\section{The midpoint rule}

Consider an n-channel MOSFET of width $W$, length $L$ and oxide capacitance $C_{ox}$ per unit area. We assume the gradual-channel approximation, drift transport with a constant mobility $\mu$, a constant threshold $V_t$ (no body effect), and a channel charge that follows the terminal voltages quasi-statically. Let $y$ run from source to drain, let $V(y)$ be the channel potential, and let $v=V_d-V_s$.

The local overdrive $\phi=V_g-V_t-V(y)$ induces an inversion charge of magnitude $C_{ox}\phi$ per unit area. The transport current from drain to source is therefore $I=-\mu C_{ox}W\phi\,d\phi/dy$. With both ends inverted, integration between the end values $\phi_s$ and $\phi_d$ gives
\begin{equation}
I=\frac{\beta}{2}\left(\phi_s^2-\phi_d^2\right)
=\beta\left[(V_{gs}-V_t)v-\frac{v^2}{2}\right],
\qquad \beta=\frac{\mu C_{ox}W}{L}.
\label{eq:square}
\end{equation}
Now measure the gate voltage from the midpoint of source and drain: $V_c=V_g-(V_s+V_d)/2$ and $u=V_c-V_t$. Then $\phi_s=u+v/2$ and $\phi_d=u-v/2$, and the difference of squares becomes
\begin{equation}
I=\beta u v=\beta(V_c-V_t)\,v,\qquad |v|\le 2u.
\label{eq:mid}
\end{equation}
If the gate follows the midpoint, $V_c$ is constant and the channel is a linear resistor. The overdrive gained at one end is lost at the other, and the current contains no harmonics or intermodulation products that are absent from $v$.

To find how well a floating gate holds $u$ constant, we need the gate charge that images the channel. Since $dy$ is proportional to $\phi\,d\phi$, this charge is
\begin{equation}
Q=C_0\,\frac{\int_{\phi_d}^{\phi_s}\phi^2\,d\phi}{\int_{\phi_d}^{\phi_s}\phi\,d\phi}
=C_0\left(u+\frac{v^2}{12u}\right),\qquad C_0=C_{ox}WL.
\label{eq:charge}
\end{equation}

\section{Gate equation and dimensionless groups}

Take a passive-mixer switch whose source sits at a virtual ground, $V_s=0$, and whose drain carries $v=V_a\cos\omega t$, with $\omega=2\pi f$. During the on phase the local-oscillator (LO) driver applies a constant voltage $V_0$ through a resistance $R_G$, and $U=V_0-V_t$ is positive. Linear capacitors $C_s$, $C_d$ and $C_p$ connect the gate to source, drain and ground.

The total gate charge $Q+(C_s+C_p)V_g+C_d(V_g-v)$ changes at the rate $(V_0-V_g)/R_G$. Substituting $V_g=u+V_t+v/2$ gives
\begin{equation}
R_G\frac{d}{dt}\left[Cu+(C_s+C_p-C_d)\frac{v}{2}+\frac{C_0v^2}{12u}\right]=U-u-\frac{v}{2},
\label{eq:gate}
\end{equation}
where $C=C_0+C_s+C_d+C_p$. The gate time constant is $\tau=R_GC$.

This equation contains seven parameters: $V_a$, $U$, $\omega$, $R_G$, $C_0$, $C_s+C_p$ and $C_d$. They involve three independent dimensions (voltage, time and capacitance), which leaves four dimensionless groups:
\begin{equation}
a=\frac{V_a}{2U},\qquad x=\omega\tau,\qquad
\delta=\frac{C_s+C_p-C_d}{C},\qquad \eta=\frac{C_0}{C}.
\label{eq:groups}
\end{equation}
They measure the signal amplitude, the drive impedance, the capacitor imbalance and the channel's share of the gate capacitance. Their definitions imply $|\delta|\le 1-\eta$. With $\theta=\omega t$, $w=u/U$ and $i=I/(2\beta U^2)$, the problem becomes
\begin{equation}
x\frac{d}{d\theta}\left[w+\delta a\cos\theta+\frac{\eta a^2\cos^2\theta}{3w}\right]=1-w-a\cos\theta,
\qquad i=aw\cos\theta.
\label{eq:scaled}
\end{equation}
The midpoint rule, $w=1$, is recovered for $x\to\infty$, $\delta\to0$ and $\eta\to0$.

We define $\mathrm{HD}_n$ as the amplitude of the $n$th harmonic of the transport current divided by that of the fundamental, in the periodic on state. Decibel values are $20\log_{10}\mathrm{HD}_n$. Because $\beta$ has dropped out of Eq.~(\ref{eq:scaled}), it sets the on-resistance $R_{on}=1/(\beta U)$ without entering these ratios. The quasi-static premise means that $\omega R_{on}C_0=\omega L^2/(\mu U)\ll1$.

\section{Small amplitude}

Write $w=1+aw_1+a^2w_2+\dots$ and collect powers of $a$ in Eq.~(\ref{eq:scaled}). With a prime for $d/d\theta$,
\begin{equation}
x\,(w_1+\delta\cos\theta)'=-w_1-\cos\theta,\qquad
x\left(w_2+\frac{\eta}{3}\cos^2\theta\right)'=-w_2 .
\end{equation}
Using $j^2=-1$, the periodic solutions are
\begin{equation}
w_1=-\mathrm{Re}\left[\epsilon\,e^{j\theta}\right],\qquad
\epsilon=\frac{1+jx\delta}{1+jx},\qquad
w_2=-\frac{\eta}{6}\,\mathrm{Re}\left[\frac{2jx}{1+2jx}\,e^{2j\theta}\right].
\label{eq:orders}
\end{equation}
The signal phasor on the gate is $(1-\epsilon)V_a/2$, so $\epsilon$ is the tracking error. It equals 1 for a fixed gate and 0 for a gate that follows the midpoint.

Multiplication by $a\cos\theta$ moves half of the amplitude of $w_1$ to the second harmonic and half of that of $w_2$ to the third. Hence
\begin{equation}
\mathrm{HD}_2=\frac{a}{2}|\epsilon|+O(a^3),\qquad
|\epsilon|=\sqrt{\frac{1+x^2\delta^2}{1+x^2}},
\label{eq:hd2}
\end{equation}
\begin{equation}
\mathrm{HD}_3=\frac{\eta a^2}{12}\,g+O(a^4),\qquad
g=\frac{2x}{\sqrt{1+4x^2}}.
\label{eq:hd3}
\end{equation}
The remainders skip one power of $a$ because Eq.~(\ref{eq:scaled}) is unchanged when $a\to-a$ and $\theta\to\theta+\pi$. A fixed gate gives $\mathrm{HD}_2=V_a/(4U)$, and floating the gate multiplies this by $|\epsilon|$.

\section{Drive impedance and imbalance}

Since $|\delta|<1$, the error $|\epsilon|$ falls monotonically from 1 to $|\delta|$ as $x$ grows. For $0<|\delta|\ll1$, expanding the square root in Eq.~(\ref{eq:hd2}) gives three regimes:
\begin{equation}
|\epsilon|\simeq
\begin{cases}
1-\dfrac{(1-\delta^2)x^2}{2}, & x\ll1,\\[2ex]
\dfrac{1}{x}\left(1-\dfrac{1}{2x^2}+\dfrac{x^2\delta^2}{2}\right), & 1\ll x\ll 1/|\delta|,\\[2ex]
|\delta|\left(1+\dfrac{1-\delta^2}{2\delta^2x^2}\right), & x\gg1/|\delta|.
\end{cases}
\label{eq:regimes}
\end{equation}
In the first regime the driver holds the gate, and the benefit of added resistance starts at second order in $x$. In the second the gate floats, and the current through $R_G$ leaves an error inversely proportional to frequency and resistance. In the third the capacitive divider sets a floor that further resistance cannot lower.

The leading terms cross at $x=1$ and $x=1/|\delta|$, that is, at the frequencies
\begin{equation}
f_1=\frac{1}{2\pi\tau},\qquad f_2=\frac{f_1}{|\delta|}.
\label{eq:corners}
\end{equation}
Read as a function of imbalance, the same crossover says that trimming pays until $|\delta|$ is about $1/x$. The floor disappears for $C_d=C_s+C_p$. A symmetric device has $\delta=C_p/C$, which falls as $1/W$ at large width if $C_p$ is fixed and the other capacitances grow with $W$. In the opposite limit of dominant $C_p$, both $\delta$ and $\epsilon$ tend to 1: the stray capacitor holds the gate whatever the value of $R_G$.

\section{The channel's share of the capacitance}

A floating gate conserves charge. By Eq.~(\ref{eq:charge}), the channel's contribution at fixed $u$ rises with $v^2$, so for a balanced gate, $\delta=0$, $u$ must dip at both signal peaks to keep the total constant. This dip produces the third harmonic of Eq.~(\ref{eq:hd3}), whose leading term is independent of $\delta$. Its limits are
\begin{equation}
\mathrm{HD}_3\simeq
\begin{cases}
\dfrac{\eta a^2x}{6}\left(1-2x^2\right), & x\ll 1/2,\\[2ex]
\dfrac{\eta a^2}{12}\left(1-\dfrac{1}{8x^2}\right), & x\gg 1/2.
\end{cases}
\end{equation}
The crossover lies at $x=1/2$ because the dip occurs at twice the signal frequency. Raising $R_G$ thus lowers the second harmonic and creates a third. The leading term is linear in $\eta$; for a floating gate with $\eta\to1$ it reaches $V_a^2/(48U^2)$.

Equating the leading terms of Eqs.~(\ref{eq:hd2}) and (\ref{eq:hd3}) gives the crossover amplitude
\begin{equation}
a_*=\frac{6|\epsilon|}{\eta g},
\label{eq:astar}
\end{equation}
below which the second-harmonic term is the larger. For a balanced gate with $x\gg1$, this becomes $a_*\simeq6/(\eta x)$.

Adding equal capacitors $C_x$ from gate to source and from gate to drain multiplies both $\eta$ and $\delta$ by $C/(C+2C_x)$, where $C$ is the original total. This factor is $1-2C_x/C$ to first order in small $C_x$, and tends to $C/(2C_x)$ for large $C_x$, with the crossover at $C_x=C/2$. Such padding lowers the second-harmonic floor and the third harmonic together.

\section{Large amplitude}

To isolate the effect of pinch-off, take $\eta\to0$. The gate equation is then linear, and $w=1+aw_1$ holds at any amplitude. The end overdrives are $U(w\pm a\cos\theta)$, so both ends stay inverted up to
\begin{equation}
a_{\max}=\frac{1}{\max\left(|1+\epsilon|,\,|1-\epsilon|\right)}.
\end{equation}
A fixed gate has $a_{\max}=1/2$, whereas a small tracking error gives $a_{\max}\simeq1-|\mathrm{Re}\,\epsilon|$. Midpoint tracking therefore doubles the allowed amplitude, from $U$ to $2U$.

Now set $\epsilon=0$ and let $a>1$. We adopt square-law saturation, in which a negative end overdrive is replaced by zero in Eq.~(\ref{eq:square}). With $z=a\cos\theta$, the current is $i=z$ for $|z|\le1$ and
\begin{equation}
i=\frac{(1+|z|)^2}{4}\,\mathrm{sgn}\,z=z+\frac{(|z|-1)^2}{4}\,\mathrm{sgn}\,z,\qquad |z|>1 .
\end{equation}
The excess over $z$ is odd in $z$ and creates no even harmonics. To each odd harmonic $n$ it adds $\pi^{-1}\int_0^{\theta_0}(a\cos\theta-1)^2\cos n\theta\,d\theta$, where $\cos\theta_0=1/a$. With $s=\sin\theta_0$, the fundamental and third-harmonic amplitudes are
\begin{equation}
i_1=a+\frac{a^2}{\pi}\left(s-\frac{s^3}{3}-\frac{\theta_0}{a}\right),\qquad
i_3=\frac{2a^2s^5}{15\pi}.
\label{eq:clip}
\end{equation}
Just above pinch-off, put $\sigma=a-1$, so that $s^2\simeq2\sigma(1-3\sigma/2)$ and $i_1=a+O(\sigma^{5/2})$. Far above it, $s^2=1-1/a^2$ approaches 1 and $i_1=2a^2/(3\pi)+a/2+O(1)$. The ratio $i_3/i_1$ then has the limits
\begin{equation}
\mathrm{HD}_3\simeq
\begin{cases}
\dfrac{8\sqrt2}{15\pi}\,\sigma^{5/2}\left(1-\dfrac{11\sigma}{4}\right), & 0<\sigma\ll1,\\[2ex]
\dfrac15\left(1-\dfrac{3\pi}{4a}\right), & a\gg1.
\end{cases}
\end{equation}
Distortion starts continuously at $a=1$ and tends to $1/5$. The two leading terms of the large-amplitude fundamental are equal at $a=3\pi/4$, which marks the crossover to a current quadratic in the signal. At $a=2$, Eq.~(\ref{eq:clip}) gives $\mathrm{HD}_3=-28.3$ dB.

\section{The limit set by the local oscillator}

The resistor that lets the gate float must also charge it in every LO cycle. For $v=0$ and an inverted channel, Eq.~(\ref{eq:gate}) shows that $u$ approaches $U$ as $e^{-t/\tau}$. Take a square-wave LO of frequency $f_{LO}$ with equal on and off times, and require the on time to contain at least $m$ time constants. Then $\tau\le1/(2mf_{LO})$, or
\begin{equation}
x\le\frac{\pi f}{m f_{LO}}.
\label{eq:lo}
\end{equation}
This bound contains no device dimension. To lower the second harmonic by a factor $S>1$ we need $|\epsilon|\le1/S$. Solving Eq.~(\ref{eq:hd2}) for $x$ and combining the result with Eq.~(\ref{eq:lo}) gives
\begin{equation}
\frac{f}{f_{LO}}\ge\frac{m}{\pi}\sqrt{\frac{S^2-1}{1-S^2\delta^2}},\qquad S|\delta|<1 .
\label{eq:ratio}
\end{equation}
With a fixed gate resistor and $m$ of order one or more, strong cancellation therefore requires a signal frequency well above the LO frequency.

\section{Numbers for a model mixer switch}

All device parameters here are assumed, and the results belong to this model. Take $\mu=300$ cm$^2$/(V\,s), $C_{ox}=15$ fF/$\mu$m$^2$, $W=40$ $\mu$m, $L=100$ nm and $U=0.6$ V, with $C_s=15$ fF, $C_d=15$ fF and $C_p=10$ fF. These give $R_{on}=9.26$ $\Omega$, $C_0=60$ fF, $\eta=0.600$ and $\delta=0.100$.

Let the signal have $f=5$ GHz and $V_a=0.24$ V, so that $a=0.200$ and the quasi-static parameter is $\omega R_{on}C_0=0.0175$. An LO at $f_{LO}=100$ MHz and an assumed settling allowance $m=5$ permit $\tau=1$ ns. We compare four drives:
\begin{itemize}
\item A: a fixed gate, $R_G=0$.
\item B: the largest $R_G$ allowed by Eq.~(\ref{eq:lo}).
\item C: as B, with $C_d$ raised to $25$ fF to balance the gate. This gives $\eta=0.545$, and $R_G$ is reduced to keep $\tau$ unchanged.
\item D: the original device with $f_{LO}=f$, again at the largest allowed $R_G$.
\end{itemize}
Since $|\epsilon|\le1$, Eq.~(\ref{eq:orders}) keeps both end overdrives above $(1-2a-\eta a^2/6)U$ through second order in $a$. This bound is at least $0.358$ V in the four cases, so the channel stays inverted. The leading terms of Eqs.~(\ref{eq:hd2}) and (\ref{eq:hd3}) give the following values for the periodic state that the gate approaches during the on phase.

\begin{center}
\begin{tabular}{lccccc}
\hline
Case & $R_G$ (k$\Omega$) & $x$ & $|\epsilon|$ & $\mathrm{HD}_2$ (dB) & $\mathrm{HD}_3$ (dB)\\
\hline
A & 0 & 0 & 1 & $-20.0$ & none\\
B & $10$ & $31.4$ & $0.105$ & $-39.6$ & $-54.0$\\
C & $9.09$ & $31.4$ & $0.0318$ & $-49.9$ & $-54.8$\\
D & $0.200$ & $0.628$ & $0.848$ & $-21.4$ & $-56.1$\\
\hline
\end{tabular}
\end{center}

In case B the crossovers of Eq.~(\ref{eq:corners}) lie at $f_1=159$ MHz and $f_2=1.59$ GHz. The signal is above both, so imbalance limits the cancellation. The second harmonic is $19.6$ dB below that of the fixed gate, and an infinite resistance would add $0.4$ dB.

Balancing the capacitors, as in case C, adds $10.4$ dB and returns the limit to the gate resistor. By Eq.~(\ref{eq:astar}), the leading second- and third-harmonic terms now cross at $a_*=0.350$, or $V_a=0.420$ V.

In case D the settling requirement forces $x<1$, and the improvement over the fixed gate is $1.4$ dB. For the original device to reach a suppression factor $S=5$, Eq.~(\ref{eq:ratio}) requires a signal frequency of at least $9.00$ times the LO frequency.

The plot below shows the tracking error $|\epsilon|$ of Eq.~(\ref{eq:hd2}) against $x$ for the original device, $\delta=0.100$, and for the balanced gate, $\delta=0$. Both curves turn downward near $x=1$, but the first levels off at $|\delta|$ beyond $x=1/|\delta|=10$, while the second keeps falling as $1/x$. Case D lies before the first crossover, case B is almost on the floor, and case C lies below that floor at the same $x$ as B.

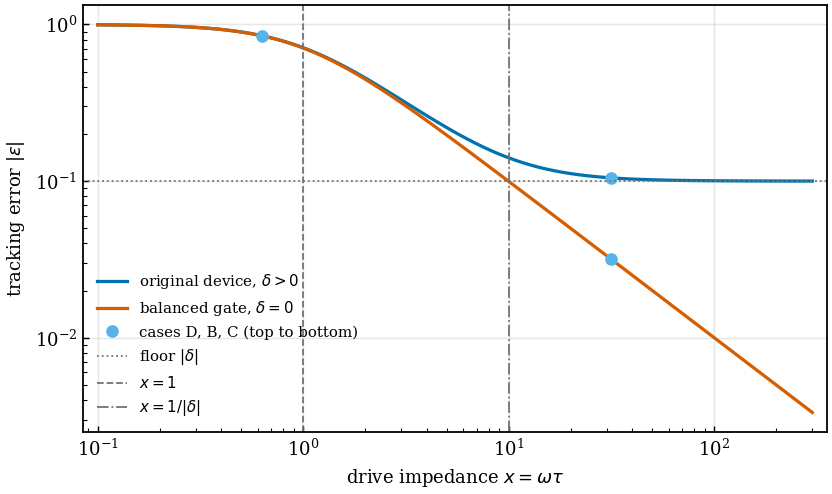

